Annihilation contact operators of a particle-antiparticle pair: limits and scaling

1. Premises and dimensions

Two spin-½ point particles of mass m and charges ±e are bound by their Coulomb attraction. For a muon and an antimuon this atom is true muonium. Annihilation followed by re-creation of the pair shifts its levels, and annihilation into particles that escape gives them a width.

We set ħ = c = 1 and e² = 4πα, where α is the fine-structure constant. A complex shift ΔE defines the width Γ = −2 Im ΔE and the lifetime 1/Γ. The squared total spin S² is 0 in the singlet and 2 in the triplet. Their levels with principal quantum number n and no orbital angular momentum are n¹S₀ and n³S₁.

We take α ≪ 1, evaluate annihilation amplitudes for a pair at rest, and use the resulting operators in first-order perturbation theory. Three graphs of quantum electrodynamics (QED) are kept: one photon, two photons, and one photon with a loop of a second charged particle. The results are the contributions of these graphs to the level energies.

The reduced mass m/2 gives the Bohr radius a = 2/(mα), the energies Eₙ = −mα²/(4n²) and the density at contact

|ψ(0)|² = 1/(πn³a³) = m³α³/(8πn³).   (1)

An amplitude independent of momentum is a delta function of the separation r, so V = g δ³(r) and ΔE = g|ψ(0)|². Matching means choosing g to reproduce the QED amplitude. States with orbital angular momentum have ψ(0) = 0 and are not shifted by V.

Since δ³(r) has dimension mass³, g has dimension mass⁻². Each intermediate photon brings a factor α. With k photons and m as the single mass scale,

g ∝ αᵏ/m²,   ΔE ∝ mα³⁺ᵏ/n³.

To restore ordinary units, multiply g by ħ³/c and replace m by mc² in energies.

2. One photon: the triplet operator

At unit particle density, the current that removes a pair at rest is e times j = η†σξ. Here σ denotes the Pauli matrices, and ξ and η are the two-component spinors of particle and antiparticle. The vector j vanishes for the singlet and has squared length 2 for each triplet state, so j†·j = S².

For pair energy E, the two time orderings of a photon mode of frequency ω add to

[1/(2ω)] [1/(E − ω) − 1/(E + ω)] = 1/(E² − ω²).

A pair at rest has E = 2m and ω → 0. Multiplying 1/(4m²) by e²S² and using (1) gives

V₁ = (πα/m²) S² δ³(r),   ΔE₁(n³S₁) = mα⁴/(4n³).   (2)

The triplet rises and the singlet stays in place.

3. Two photons: the singlet operator

Charge conjugation allows two photons for n¹S₀ and forbids them for n³S₁. Give the photons energies m ± q₀, momenta ±q and polarisations ε₁, ε₂. The singlet Dirac trace, summed over both photon orderings, gives an amplitude of modulus

|A| = 2√2 e² |q·(ε₁ × ε₂)| / |q₀² − q² − m²|.   (3)

The loop joins two such amplitudes with two photon propagators. The polarisation sum of the squared triple product is 2q², and identical photons bring a factor ½. With x = |q|/m, q₀ = imw and u = w² + x² + 1,

g₂ = −(8e⁴/m²) ∫ x² J(x) d³x/(2π)³,

J(x) = ∫ dw / [2π u²(u² − 4x²)],

where w runs over the real line and the overall sign makes annihilation a loss of probability. For x > 1, partial fractions give

J(x) = [1/(16x²)] [1/(x(x² − 1)) − 1/(1 + x²)^(3/2)].

The Feynman prescription x² − 1 → x² − 1 − i0 continues this to x < 1. Then g₂ = −4α²L/m², with

L = ∫₀^∞ [x/(x² − 1 − i0) − x²/(1 + x²)^(3/2)] dx.

Up to a large cutoff X, the first term gives ln X + iπ/2 and the second subtracts ln(2X) − 1. The cutoff cancels, leaving L = 1 − ln 2 + iπ/2. With the singlet projector 1 − S²/2,

V₂ = −(4α²/m²)(1 − ln 2 + iπ/2)(1 − S²/2) δ³(r),

ΔE₂(n¹S₀) = [mα⁵/(2πn³)] (ln 2 − 1 − iπ/2),   Γₛ = mα⁵/(2n³).   (4)

The golden rule checks the normalisation. Real photons have q₀ = 0 and |q| = m, so (3) gives Σ|A|² = 4e⁴/m². Multiplying by their phase space 1/(16π) yields the rate coefficient 4πα²/m², which equals −2 Im g₂.

The singlet falls. Its width is π/(1 − ln 2) = 10.2 times the size of its shift, independently of m, α and n.

4. The mass ratio

Add a second spin-½ particle of charge e and mass ρm, treated as free inside the loop. The one-loop vacuum polarisation at squared energy 4m² multiplies (2) by 1 + (α/π)P, where

P(ρ) = ½ ∫₀¹ (1 − v²) ln[1 − (1 − v²)/ρ² − i0] dv.

For ρ < 1, put β = √(1 − ρ²). The logarithm has imaginary part −π for v < β, and integration gives

Re P = −5/9 − ρ²/3 + (2f/3) ln[(1 + β)/ρ],

Im P = −πf/3,   f = β(3 − β²)/2.   (5)

The triplet therefore decays into the lighter pair with width

Γₜ = f mα⁵/(6n³).   (6)

Because f rises from 0 to 1 as β does, Γₜ/Γₛ = f/3 cannot exceed 1/3.

Small ρ. Expanding (5) gives

Re P = (2/3) ln(2/ρ) − 5/9 − ρ²/2 + …,   f = 1 − 3ρ⁴/8 + …

The width saturates while the shift grows logarithmically. The correction (α/π) Re P would reach 1 at ln(2/ρ) ≈ 3π/(2α) + 5/6 = 647, so first order in the loop requires a logarithm well below this value.

Large ρ. For ρ > 1 the logarithm is real and the decay channel is closed. Expanding under the integral gives

P = −4/(15ρ²) − 4/(35ρ⁴) − …

A heavy particle thus decouples as the inverse square of its mass.

Crossovers. At the threshold ρ = 1, P = −8/9, and f vanishes as 3β/2. The width reaches half its saturated value at β = 2 sin(π/18), or ρ = 0.938. The loop shift changes sign at ρ = 0.608.

The loop integral P(ρ), which depends on the mass ratio alone, joins these regimes, as the plot of Re P and −Im P shows. The shift Re P follows its logarithmic form at small ρ, passes through zero, reaches a cusp of value −8/9 at the threshold ρ = 1 and returns towards zero as the heavy particle decouples. The width, proportional to −Im P, stays near its saturated value, where −Im P = π/3, until ρ approaches the threshold, and vanishes beyond it.

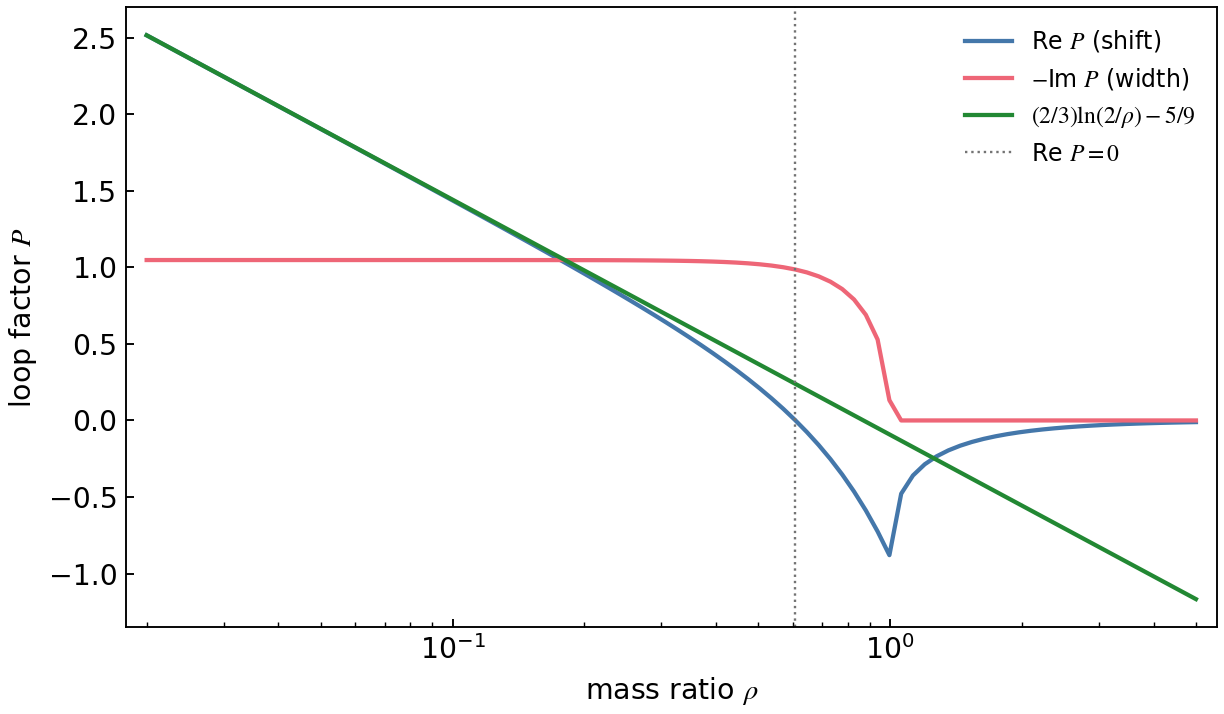

5. The coupling and the quantum number

Small α. The annihilation length 1/m is the fraction α/2 of the Bohr radius, so the contact limit is the weak-coupling limit. Inserting the bound energy E = 2m + Eₙ in the photon propagator multiplies (2) by

[1 − α²/(8n²)]⁻² = 1 + α²/(4n²) + …

This part of the binding correction is largest at n = 1.

Growing α. Equations (2) and (4) give

Γₛ/ΔE₁ = 2α,   |Re ΔE₂|/ΔE₁ = (2α/π)(1 − ln 2).

These ratios reach 1 at α = 1/2 and α = 5.12. Both crossovers lie outside the premise α ≪ 1, within which the one-photon shift dominates.

Small and large n. Relative to the level spacing,

ΔE₁/(Eₙ₊₁ − Eₙ) = α²(n + 1)²/[n(2n + 1)].

This falls from 4α²/3 at n = 1 to (α²/2)[1 + 3/(2n) + …] at large n. The shift stays small against the spacing for every n, so there is no crossover.

Unstable constituents do produce one. Let each decay independently with lifetime τ₀, and let Γ(1) be the annihilation width at n = 1. Of the combined rate Γ(1)/n³ + 2/τ₀, annihilation takes the share

B = 1/[1 + (n/n*)³],   n* = [Γ(1)τ₀/2]^(1/3).   (7)

For n ≪ n*, B = 1 − (n/n*)³ + …. For n ≫ n*, B = (n*/n)³[1 − (n*/n)³ + …]. The two rates are equal at n*.

6. Numbers for a true muonium model

We assume a mass m of 207 electron masses and a constituent lifetime τ₀ of 2200 ns. The loop particle is the electron, so ρ = 0.00483. The following values belong to this model at n = 1.

Rest energy mc²: 106 MeV
Binding energy: 1.41 keV
Bohr radius: 0.511 pm
Contact density: 2.38 × 10³⁰ cm⁻³
Triplet shift, one photon: 75.0 meV
Triplet shift, electron loop: 0.603 meV
Singlet shift, two photons: −0.107 meV
Singlet width: 1.09 meV, lifetime 0.601 ps
Triplet width: 0.365 meV, lifetime 1.80 ps

The model lies in the small-ρ regime. There Re P = 3.46, while the leading mass correction ρ²/2 is 1.17 × 10⁻⁵. The logarithm makes the electron-loop shift larger in magnitude than the two-photon shift, although both are of order mα⁵.

Equation (7) places the crossover at n* = 122 for the singlet and 84.8 for the triplet. In the 1S level, constituent decay accordingly takes the small shares 1 − B = 5.5 × 10⁻⁷ and 1.6 × 10⁻⁶, and annihilation sets both lifetimes.